# The temperature that belongs to a two-point reaction enthalpy

Two equilibrium constants, measured at temperatures $T_1$ and $T_2$, give one reaction enthalpy through the slope of $\ln K$ against $1/T$. If the reaction has a heat capacity change, its enthalpy varies between $T_1$ and $T_2$, and the value from the slope needs a temperature label. For a constant reaction heat capacity the label is

$$T_\ast=\frac{T_1T_2}{T_2-T_1}\,\ln\frac{T_2}{T_1},$$

and it lies between the harmonic and the geometric mean of $T_1$ and $T_2$. The derivation follows, with the reduction of tungsten dioxide by hydrogen as the working case.

## Premises and conventions

The reaction is

$$\mathrm{WO_2(s)+2\,H_2(g)\rightleftharpoons W(s)+2\,H_2O(g)}.$$

1. The gases are ideal. The solids are pure and have unit activity.
2. All standard functions refer to one fixed standard pressure. $\Delta H(T)$, $\Delta S(T)$ and $\Delta G(T)$ denote the standard reaction enthalpy, entropy and Gibbs energy per mole of reaction as written, that is, per mole of $\mathrm{WO_2}$ consumed.
3. The same phases take part at every temperature considered, so no latent heat enters.
4. The reaction heat capacity $\Delta C$, products minus reactants at constant pressure, does not depend on temperature.
5. $T_1$ and $T_2$ are positive and different, with $T_1<T_2$.

The reaction has two moles of gas on each side, so the standard pressure cancels in the equilibrium constant:

$$K=r^2,\qquad r=\left(\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}\right)_{\text{equilibrium}}.\tag{1}$$

The two-point enthalpy is defined as $-R$ times the slope of the chord through the two points in the plot of $\ln K$ against $1/T$:

$$H_{\text{ch}}=-R\,\frac{\ln K(T_2)-\ln K(T_1)}{1/T_2-1/T_1}
=\frac{R\,\ln\left[K(T_2)/K(T_1)\right]}{1/T_1-1/T_2}.\tag{2}$$

With equation (1) this becomes

$$H_{\text{ch}}=\frac{2R\,\ln\left[r(T_2)/r(T_1)\right]}{1/T_1-1/T_2}.\tag{3}$$

The factor 2 comes from the two moles of hydrogen. A plot of $\ln r$ instead of $\ln K$ has half the slope and gives the enthalpy per mole of hydrogen. Equation (3) also shows that a calibration factor common to both measured ratios cancels.

## Step 1: the local slope

The equilibrium constant is related to the standard Gibbs energy by $\ln K=-\Delta G/(RT)$. At fixed standard pressure, $d\Delta G/dT=-\Delta S$. The quotient rule gives

$$\frac{d}{dT}\left(\frac{\Delta G}{T}\right)
=-\frac{\Delta S}{T}-\frac{\Delta G}{T^2}
=-\frac{T\Delta S+\Delta G}{T^2}
=-\frac{\Delta H}{T^2},$$

where the last step uses $\Delta G=\Delta H-T\Delta S$. Division by $-R$ yields the van 't Hoff equation,

$$\frac{d\ln K}{dT}=\frac{\Delta H(T)}{RT^2}.\tag{4}$$

Let $u=1/T$. Then $du=-dT/T^2$, and equation (4) becomes

$$\frac{d\ln K}{du}=-\frac{\Delta H}{R}.\tag{5}$$

The tangent at temperature $T$ therefore gives the enthalpy at that same temperature. The remaining question is which tangent is parallel to the chord.

## Step 2: the chord gives an average

Set $u_1=1/T_1$ and $u_2=1/T_2$, so that $u_1>u_2$. Integration of equation (5) from $u_1$ to $u_2$ gives

$$\ln K(T_2)-\ln K(T_1)=\frac{1}{R}\int_{u_2}^{u_1}\Delta H\,du .$$

Insertion into equation (2) leads to

$$H_{\text{ch}}=\frac{1}{u_1-u_2}\int_{u_2}^{u_1}\Delta H\,du.\tag{6}$$

The two-point enthalpy is thus the average of $\Delta H$ taken uniformly along the $1/T$ axis. Equation (6) has not yet used premise 4. Expressed in temperature, the weight is $1/T^2$, so equal temperature intervals count more at the cold end than at the hot end.

## Step 3: constant reaction heat capacity

Since $d\Delta H/dT=\Delta C$, premise 4 makes the enthalpy a linear function of temperature. With a reference temperature $T_r$,

$$\Delta H(T)=\Delta H(T_r)+\Delta C\,(T-T_r).\tag{7}$$

The average of a linear function is that function evaluated at the average of its argument. Equations (6) and (7) therefore give

$$H_{\text{ch}}=\Delta H(T_r)+\Delta C\,(T_\ast-T_r)=\Delta H(T_\ast),\tag{8}$$

where $T_\ast$ is the average of $T=1/u$ over the $u$ interval:

$$T_\ast=\frac{1}{u_1-u_2}\int_{u_2}^{u_1}\frac{du}{u}
=\frac{\ln(u_1/u_2)}{u_1-u_2}.$$

Now $u_1/u_2=T_2/T_1$ and $u_1-u_2=(T_2-T_1)/(T_1T_2)$. Hence

$$\boxed{\,T_\ast=\frac{T_1T_2\,\ln(T_2/T_1)}{T_2-T_1}\,}\tag{9}$$

Neither $\Delta C$ nor $K$ appears in equation (9). The label follows from the two temperatures alone.

If $\Delta C\neq0$, the linear function (7) takes each value once, so $T_\ast$ is the one temperature at which $\Delta H$ equals $H_{\text{ch}}$. If $\Delta C=0$, the enthalpy is the same at all temperatures and any label is correct.

## Step 4: where the temperature lies

Define the harmonic, geometric and arithmetic means

$$T_H=\frac{2T_1T_2}{T_1+T_2},\qquad T_G=\sqrt{T_1T_2},\qquad T_A=\frac{T_1+T_2}{2}.$$

Let $x=\tfrac12\ln(T_2/T_1)$, which is positive. Then $T_1=T_Ge^{-x}$ and $T_2=T_Ge^{x}$, so

$$T_2-T_1=2T_G\sinh x,\qquad T_1+T_2=2T_G\cosh x.$$

Substitution into the definitions and into equation (9) gives

$$T_H=\frac{T_G}{\cosh x},\qquad
T_\ast=T_G\,\frac{x}{\sinh x},\qquad
T_A=T_G\cosh x.\tag{10}$$

Two inequalities settle the order.

- The function $\sinh x-x$ is zero at $x=0$ and has derivative $\cosh x-1$, which is positive for $x>0$. Thus $\sinh x>x$, and $T_\ast<T_G$.
- The function $x-\tanh x$ is zero at $x=0$ and has derivative $\tanh^2x$, which is positive for $x>0$. Thus $x>\tanh x$. Division by $\sinh x$ gives $x/\sinh x>1/\cosh x$, and $T_\ast>T_H$.

Since $\cosh x>1$, also $T_G<T_A$. Together,

$$T_H<T_\ast<T_G<T_A.\tag{11}$$

The harmonic mean is the midpoint of the chord on the $1/T$ axis, because $1/T_H=\tfrac12(1/T_1+1/T_2)$. By (11), the tangent parallel to the chord touches the curve at a higher temperature than this midpoint whenever $\Delta C\neq0$.

For closely spaced temperatures, expansion of equation (10) in $x$ gives

$$T_G-T_\ast=T_G\left(\frac{x^2}{6}+\dots\right),\qquad
T_G-T_H=T_G\left(\frac{x^2}{2}+\dots\right).$$

To leading order, $T_\ast$ lies one third of the way from the geometric to the harmonic mean. In the same way,

$$T_A-T_\ast=T_G\left(\frac{2x^2}{3}+\dots\right)\approx\frac{(T_2-T_1)^2}{6\,T_G},\tag{12}$$

because $(T_2-T_1)^2=4T_G^2\sinh^2x$, whose leading term is $4T_G^2x^2$. The distance from the arithmetic mean thus grows with the square of the temperature span.

The curve of $T_\ast$ falls below the geometric mean as the temperature ratio grows, but stays above the curve of the harmonic mean. The plot shows $T_H$, $T_\ast$ and $T_A$, each divided by $T_G$, against $T_2/T_1$; by equation (10) these quotients depend on that ratio alone.

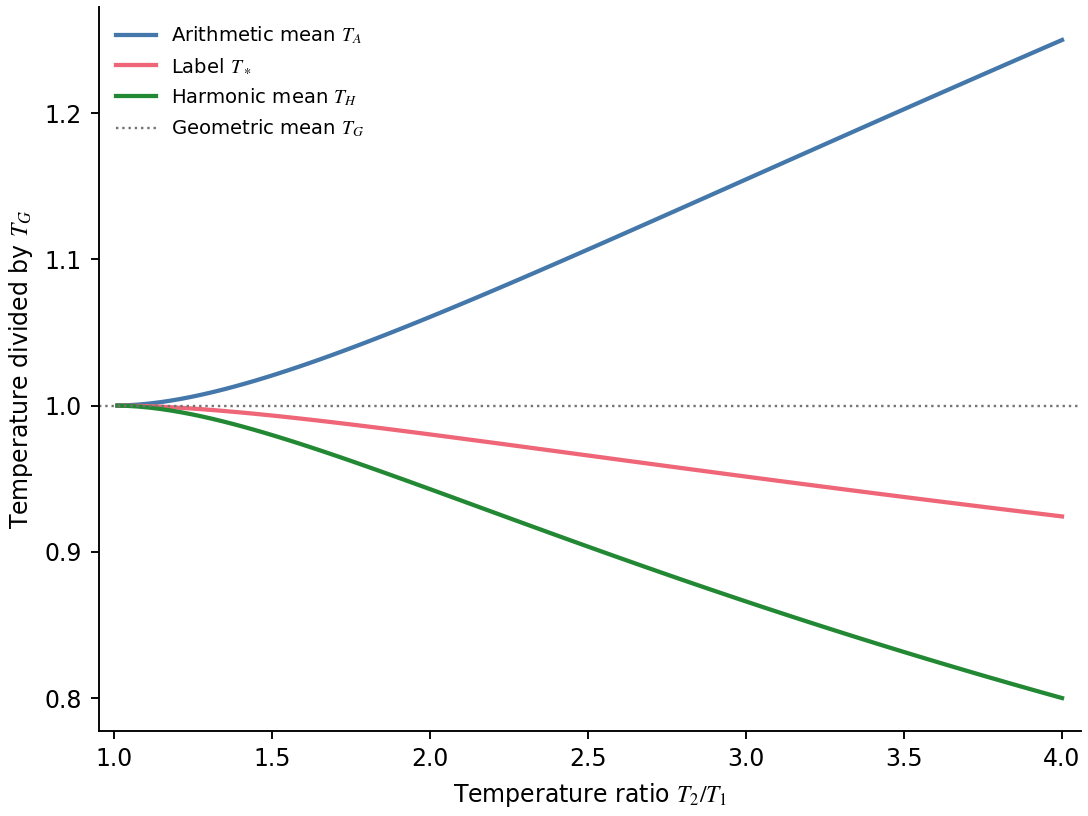

## Step 5: transfer to another temperature

Equation (8), solved for the enthalpy at the reference temperature, reads

$$\Delta H(T_r)=H_{\text{ch}}-\Delta C\,(T_\ast-T_r).\tag{13}$$

An error $\delta$ in the adopted $\Delta C$ changes the transferred enthalpy by $-\delta\,(T_\ast-T_r)$. This change vanishes for $T_r=T_\ast$. An enthalpy reported at $T_\ast$ therefore needs no numerical value of $\Delta C$, whereas a value reported at any other temperature does.

If $H_{\text{ch}}$ is labelled with the arithmetic mean, the reported number differs from the enthalpy at that temperature by

$$H_{\text{ch}}-\Delta H(T_A)=-\Delta C\,(T_A-T_\ast).\tag{14}$$

For a negative $\Delta C$ the reported number is too high.

## Step 6: interpolation along the chord

The same temperature marks the largest interpolation error of the straight line. Integration of equation (4) with (7) gives

$$\ln K(T)=\ln K(T_r)-\frac{\Delta H(T_r)-\Delta C\,T_r}{R}\left(\frac1T-\frac1{T_r}\right)+\frac{\Delta C}{R}\ln\frac{T}{T_r}.\tag{15}$$

Its derivative is $[\Delta H(T_r)+\Delta C(T-T_r)]/(RT^2)$, as equation (4) requires, and at $T=T_r$ it returns $\ln K(T_r)$.

The chord through the two points is

$$\ln K_{\text{ch}}(T)=\ln K(T_1)+\frac{H_{\text{ch}}}{R}\left(\frac1{T_1}-\frac1T\right).$$

Let $D=\ln K-\ln K_{\text{ch}}$. Equation (15) with $T_r=T_1$, together with $H_{\text{ch}}=\Delta H(T_1)+\Delta C(T_\ast-T_1)$, gives

$$D(T)=\frac{\Delta C}{R}\left[\ln\frac{T}{T_1}-T_\ast\left(\frac1{T_1}-\frac1T\right)\right].\tag{16}$$

Its derivative is

$$\frac{dD}{dT}=\frac{\Delta C}{R}\,\frac{T-T_\ast}{T^2}.$$

$D$ vanishes at $T_1$ and $T_2$. For $\Delta C<0$ it rises up to $T_\ast$ and falls beyond it, so the curve lies above the chord and the gap is largest at $T_\ast$. For $\Delta C>0$ all signs are reversed. With $z=T_\ast/T_1$, the extreme value is

$$D(T_\ast)=\frac{\Delta C}{R}\,(1+\ln z-z).\tag{17}$$

Since $K=r^2$, the equilibrium gas ratio at $T_\ast$ is $e^{D(T_\ast)/2}$ times the ratio read from the chord.

## Step 7: what the constant heat capacity contributes

Replace premise 4 for a moment by $\Delta C(T)=a+bT$, with constants $a$ and $b$. Then $\Delta H=H_0+aT+\tfrac12bT^2$. Equation (6) now also needs the average of $T^2$:

$$\frac{1}{u_1-u_2}\int_{u_2}^{u_1}\frac{du}{u^2}
=\frac{1/u_2-1/u_1}{u_1-u_2}
=\frac{T_2-T_1}{(T_2-T_1)/(T_1T_2)}=T_1T_2=T_G^2.$$

The two-point enthalpy becomes $H_{\text{ch}}=H_0+aT_\ast+\tfrac12bT_G^2$, and therefore

$$H_{\text{ch}}-\Delta H(T_\ast)=\frac b2\left(T_G^2-T_\ast^2\right).\tag{18}$$

By (11) the bracket is positive. The label $T_\ast$ thus carries an offset with the sign of $b$, and the offset vanishes for $b=0$, which is premise 4.

## Numerical illustration: reduction between 900 and 1300 K

Consider a model of the $\mathrm{WO_2}$ reduction with three assumed parameters. At the reference temperature $T_r$ = 1000 K, the assumed reaction enthalpy is 80 kJ/mol and the assumed equilibrium ratio $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ is 0.5. The assumed constant reaction heat capacity is −20 J/(mol K). The results belong to this model.

**Equilibrium ratios.** Equation (15), with $r=\sqrt K$, gives $r$ = 0.29095 at 900 K and $r$ = 1.4609 at 1300 K. These serve as the two data points.

**Two-point enthalpy.** Equation (3) turns them into $H_{\text{ch}}$ = 78.49 kJ/mol.

**Temperature label.** Equation (9) gives $T_\ast$ = 1075.6 K. The table compares it with the three means and lists the model enthalpy from equation (7) at each temperature.

| Temperature | Value (K) | $\Delta H$ (kJ/mol) |
|---|---:|---:|
| Harmonic mean $T_H$ | 1063.6 | 78.73 |
| Label $T_\ast$ | 1075.6 | 78.49 |
| Geometric mean $T_G$ | 1081.7 | 78.37 |
| Arithmetic mean $T_A$ | 1100.0 | 78.00 |

The enthalpy at $T_\ast$ equals the two-point value, and the temperatures follow the order (11).

**Transfer.** The term $\Delta C(T_\ast-T_r)$ is -1.51 kJ/mol. Subtracting it from $H_{\text{ch}}$, as equation (13) prescribes, recovers the assumed 80 kJ/mol at 1000 K. Labelling $H_{\text{ch}}$ with the arithmetic mean instead would overstate the enthalpy there by 0.49 kJ/mol, according to equation (14).

**Interpolation.** At $T_\ast$, equation (17) gives $D$ = 0.0406. The equilibrium ratio of the model there is higher than the ratio read from the chord by 2.05 %.